Quadrupole parameters from the edges of a static central-transition line

Problem

A static powder, a model of ⁶³Cu in Cu₂O, contains one kind of site with assumed spin I = 1.5 and assumed γ/2π = 11.3 MHz/T. Its quadrupole frequency ν_Q, asymmetry η and isotropic shift δ are unknown. The model has no shift anisotropy or dipolar coupling. The upper and lower edges y₊ and y₋ of the central transition (+1/2 ↔ −1/2), measured from ν_L = γB/2π, are:

B = 9.4 T, ν_L = ν₁ = 106.22 MHz: y₊ = 1.22 MHz, y₋ = −2.09 MHz
B = 21 T, ν_L = ν₂ = 237.30 MHz: y₊ = 0.61 MHz, y₋ = −0.88 MHz

These values were made for the exercise from the second-order theory below, with scatter added, and rounded. Each has an independent standard error σ = 0.01 MHz. Find the model's three parameters and their errors.

The second-order shift

Let v be the traceless field-gradient tensor divided by its principal value of largest magnitude, V_ZZ. Its eigenvalues are v_X = −(1 − η)/2, v_Y = −(1 + η)/2 and v_Z = 1, with 0 ≤ η ≤ 1. With z along the field,

H/h = −ν₀I_z + (ν_Q/3) Σ v_jk I_j I_k,   (1)

where ν₀ = ν_L(1 + δ), ν_Q = 3eQV_ZZ/[2I(2I − 1)h] and Q is the nuclear quadrupole moment. We work to second order in ν_Q, for half-integer I ≥ 3/2. Define

K = I(I + 1) − 3/4,  c = Kν_Q²/144,
v₁ = v_xz + iv_yz,  v₂ = v_xx − v_yy + 2iv_xy.

In first order the levels ±1/2 move equally. The quadrupole term couples +1/2 to 3/2, 5/2 and −3/2, with squared matrix elements 16c|v₁|², c(K − 3)|v₂|² and c(K + 1)|v₂|² and denominators ν₀, 2ν₀ and −2ν₀. This level therefore moves by c(16|v₁|² − 2|v₂|²)/ν₀, and −1/2 moves oppositely. The transition shifts by Δ = 4c(|v₂|² − 8|v₁|²)/ν₀.

For the field direction n, put u = n·v·n and s = n·v²·n. Then |v₁|² = s − u², and tr v² = (3 + η²)/2 gives |v₂|² = 3 + η² + u² − 4s. Hence

Δ = cf/ν₀,  f = 4(3 + η² + 9u² − 12s).   (2)

The sign of ν_Q drops out; we take it positive.

For η = 0, let μ = cos θ, with θ the angle between n and Z. Then u = (3μ² − 1)/2 and s = (1 + 3μ²)/4, so

Δ = −A(1 − μ²)(9μ² − 1),  A = Kν_Q²/(16ν₀).

In a powder μ is uniformly distributed. With equal weight per crystallite, the line shape is proportional to Σ|dΔ/dμ|⁻¹, summed over the orientations resonating at Δ. It diverges at μ = 0 and μ² = 5/9, giving horns at Δ = A and Δ = −(4/3)²A.

For any η, u and s are linear in n_X², n_Y² and n_Z², so f is convex in these variables and reaches its maximum on a principal axis. The values along X, Y and Z are (3 + η)², (3 − η)² and 4η², the first being the largest.

For the minimum, average (v_Z − v_j)(v_j − v_Y) ≥ 0 over j = X, Y, Z with weights n_j². This gives 2s ≤ (1 − η)u + 1 + η, and thus

f ≥ 4(3u − 1 + η)² − 16(1 + η).

Equality holds in the YZ plane, where u = (1 − η)/3 is attainable. The edges are therefore

f₊ = (3 + η)²,  f₋ = −16(1 + η),   (3)

and the total width is PKν_Q²/(144ν₀), with P = 25 + 22η + η².

Inversion

Keeping δ in the Zeeman term alone, y± = δν_L + cf±/ν_L. The width W = y₊ − y₋ and midpoint M = (y₊ + y₋)/2 obey

W = w/ν_L,  M = δν_L + b/ν_L,

with w = cP and b = −c(7 + 10η − η²)/2. Least squares on the two widths, and solution of the two midpoint equations, give

w = (W₁/ν₁ + W₂/ν₂)/(ν₁⁻² + ν₂⁻²),
δ = (ν₂M₂ − ν₁M₁)/(ν₂² − ν₁²),
b = ν₁ν₂(ν₂M₁ − ν₁M₂)/(ν₂² − ν₁²).   (4)

The data yield w = 351.9 MHz² and b = -49.8 MHz². The remaining degree of freedom tests the scaling W ∝ 1/ν_L:

χ² = (ν₁W₁ − ν₂W₂)²/[2σ²(ν₁² + ν₂²)] = 0.29,

so the widths obey it within one standard error.

The ratio ρ = −2b/w = (7 + 10η − η²)/P depends on η alone. Its derivative is ρ′ = 32(3 + η)(1 − η)/P², so ρ rises monotonically from 7/25 to 1/3, and within this interval the solution is unique:

η = [5 − 11ρ − √(32(1 − ρ)(1 − 3ρ))]/(1 + ρ),
ν_Q = √(144w/(KP)).   (5)

Here ρ = 0.2828 and K = 3.

Propagation of errors

Since the edge errors are equal and independent, W and M are uncorrelated, with variances 2σ² and σ²/2. By (4), w and b are then uncorrelated too, and

σ_w = σ√[2/(ν₁⁻² + ν₂⁻²)],
σ_δ = σ√[(ν₁² + ν₂²)/2]/(ν₂² − ν₁²),
σ_b = ν₁ν₂σ_δ.

Linearising ρ = −2b/w and (5),

dη = −(2 db + ρ dw)/(wρ′),
dν_Q/ν_Q = [(1/2 + gρ) dw + 2g db]/w,   (6)

where g = (11 + η)/(Pρ′). Adding the contributions in quadrature,

σ_η = √(4σ_b² + ρ²σ_w²)/(wρ′),
σ(ν_Q) = (ν_Q/w)√[(1/2 + gρ)²σ_w² + 4g²σ_b²].

The model's parameters are

ν_Q = 25.79 ± 0.47 MHz,
η = 0.018 ± 0.041,
δ = 315 ± 41 ppm.

The asymmetry lies within one standard error of zero. If η = 0 is imposed, the widths alone give ν_Q = √(48w/25) = 25.99 MHz, with error ν_Qσ_w/(2w) = 0.05 MHz. Leaving η free thus enlarges the error of ν_Q by a factor of 9.2, because a larger η and a smaller ν_Q can produce the same width.

The plot below shows, for each η, the ν_Q that reproduces w = 351.9 MHz² from the widths and the ν_Q that reproduces b = -49.8 MHz² from the midpoints, the latter also with b moved by ±σ_b, where σ_b = 1.0 MHz². The curves for w and b cross at the solution, η = 0.018. Both fall with η, so a change of b by one standard error slides the crossing far along the width curve, in one direction beyond η = 0 and out of the allowed range.

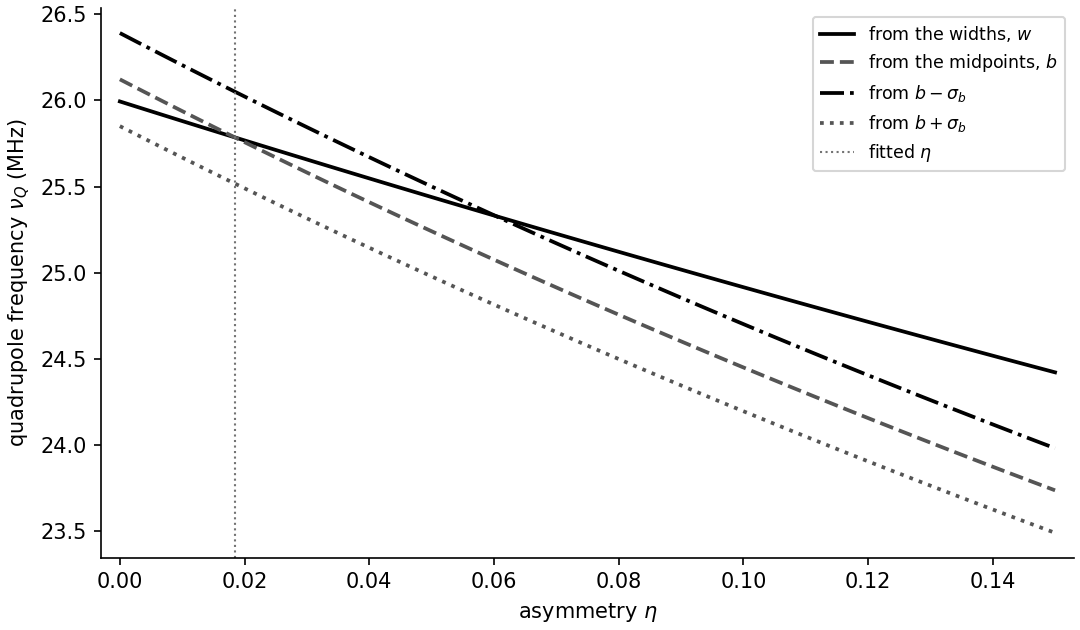

These errors belong to the second-order model. Diagonalising (1) with η = 0, δ = 0 and ν_Q = 25.99 MHz, at both horn orientations and both fields, gives frequencies that differ from (2) by up to 22 kHz, the largest difference being at the lower horn at 9.4 T. Carried through (4) and (6), the four differences shift the inferred η by -0.046, an amount comparable with its standard error.